PURGE TIME AND THE ASSUMPTION THAT THE SECOND REACTANT ARRIVES AT ONCE

1. Result and premises

Two-step etch cycle on a cobalt film. Reactant A: chlorine. Reactant B: a diketone vapour. Model rate law for parasitic etching, as thickness per time:

  rate = k a(t) b(t)

a, b: partial pressures of A and B in the chamber. k: constant.

Premises:
– The chamber is well mixed, with volume V and constant pumping speeds S_A, S_B. Residence times: τ = V/S_A, τB = V/S_B.
– The chlorine inlet is shut from the start of the purge. Walls release no gas.
– The reaction consumes too little gas to alter a or b.

Clock: t = 0 when the diketone inlet opens, after a purge of length tp. Chlorine starts the purge at pA, so

  a(t) = pA exp(−tp/τ) exp(−t/τ)

Take b = pB throughout the step 0 < t < tB, and b = 0 afterwards. Integrating the rate gives the parasitic etch per cycle:

  E₀ = k pA pB τ exp(−tp/τ) [1 − exp(−tB/τ)]   (1)

Setting E₀ equal to a tolerance δ gives the purge time:

  tp₀ = τ ln{ k pA pB τ [1 − exp(−tB/τ)] / δ }   (2)

This holds for δ below the etch at tp = 0. At fixed doses, tp₀ grows as τ ln(1/δ).

2. Where the assumption enters

The assumption: b jumps to pB at t = 0 and to zero at t = tB. It enters where pB is taken outside the time integral. A well-mixed chamber with a constant inlet flow obeys instead

  τB db/dt = pB − b   (inlet open)
  τB db/dt = −b   (inlet shut)

Here pB is the steady pressure towards which b rises. With b(0) = 0:

  b = pB [1 − exp(−t/τB)]   for 0 < t < tB
  b = pB [1 − exp(−tB/τB)] exp(−(t − tB)/τB)   for t > tB

Two changes follow. Diketone is missing early in the step, when chlorine is highest. Diketone remains after the step, when some chlorine is still present.

3. The correction

Write C = k pA pB exp(−tp/τ) and m = τ τB/(τ + τB).

Etch while the inlet is open:

  E_in = C { τ [1 − exp(−tB/τ)] − m [1 − exp(−tB/τ − tB/τB)] }

Etch in the tail, integrated to t → ∞ with no new chlorine admitted:

  E_tail = C m exp(−tB/τ) [1 − exp(−tB/τB)]

In the sum, the terms in exp(−tB/τ − tB/τB) cancel:

  E = C (τ − m) [1 − exp(−tB/τ)]

Since τ − m = τ²/(τ + τB),

  E = E₀/(1 + r),   r = τB/τ   (3)

The factor does not depend on tB. Reason: diketone admitted at time t′ meets chlorine already reduced by exp(−t′/τ). From then on, their product decays at the rate 1/τ + 1/τB. Each admitted portion therefore has its overlap reduced by the same factor.

For small r the first correction is

  E ≈ E₀ (1 − r)

Setting E = δ gives

  tp = tp₀ − τ ln(1 + r)   (4)

for δ below the corrected etch at tp = 0. To first order in r, the purge shortens by τB. The slope of tp against ln(1/δ) remains τ. Since r > 0, formula (2) errs on the long side under these premises.

4. Size for chlorine carried into the diketone step

Take equal pumping speeds for both gases. Then τB = τ and r = 1. The linear form 1 − r would give zero etch, so the closed form (3) is needed:

  E = E₀/2,   tp = tp₀ − τ ln 2

Model chamber and film:
– assumed residence time τ = 0.5 s
– assumed co-reaction constant k = 0.01 nm/(s Pa²)
– chlorine at the start of the purge, pA = 10 Pa
– steady diketone pressure pB = 20 Pa
– diketone step tB = 1 s
– tolerance δ = 0.001 nm per cycle

Results for this model:
– purge from (2), instant diketone: 3.38 s
– purge from (4), gradual diketone: 3.03 s
– difference τ ln 2: 0.347 s, or 10.3 % of the first value
– first-order estimate of the difference, τB: 0.500 s
– parasitic etch if the longer purge is kept: 5.00 × 10⁻⁴ nm per cycle, half the tolerance

The purge time for instant diketone (2) is compared with that for gradual diketone (4) and with the first-order estimate tp₀ − τB, as τB varies at fixed τ = 0.5 s and with the other model values as listed. Formula (4) falls increasingly below (2) as τB grows. The first-order line follows (4) only at small τB; at τB = τ it already overstates the saving, giving 2.88 s instead of 3.03 s.

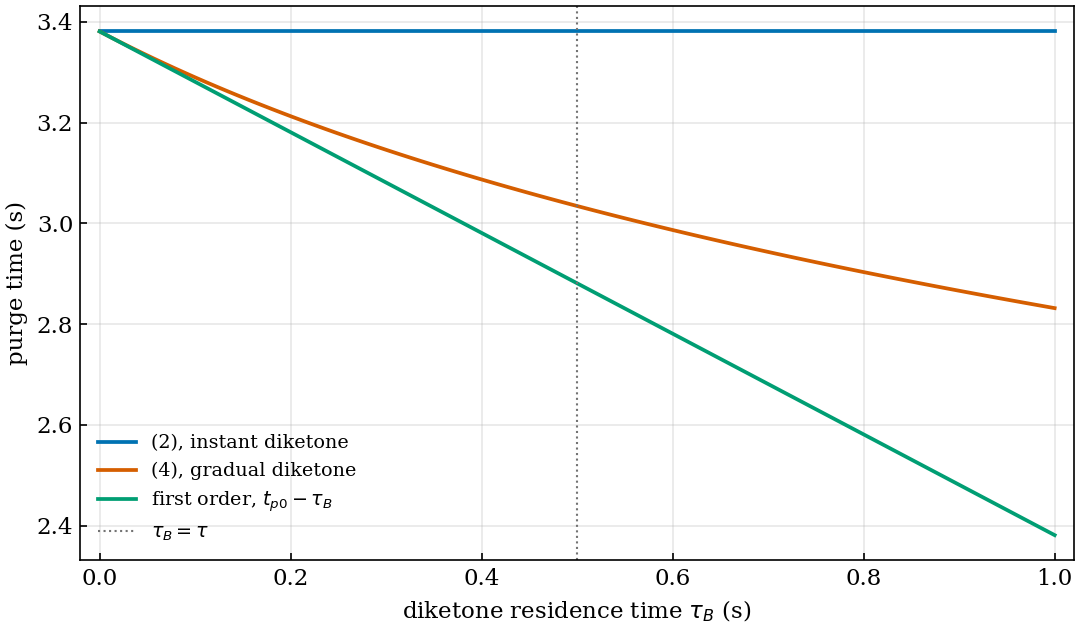

The tail matters for the bookkeeping. For r = 1 its share of E is exp(−tB/τ), here 13.5 %. Stopping the integral at tB would omit this part and give too short a purge.

The absolute shift τ ln 2 contains neither k nor δ. A tighter tolerance lengthens both purge times equally, so the relative correction falls while the saving in seconds stays fixed.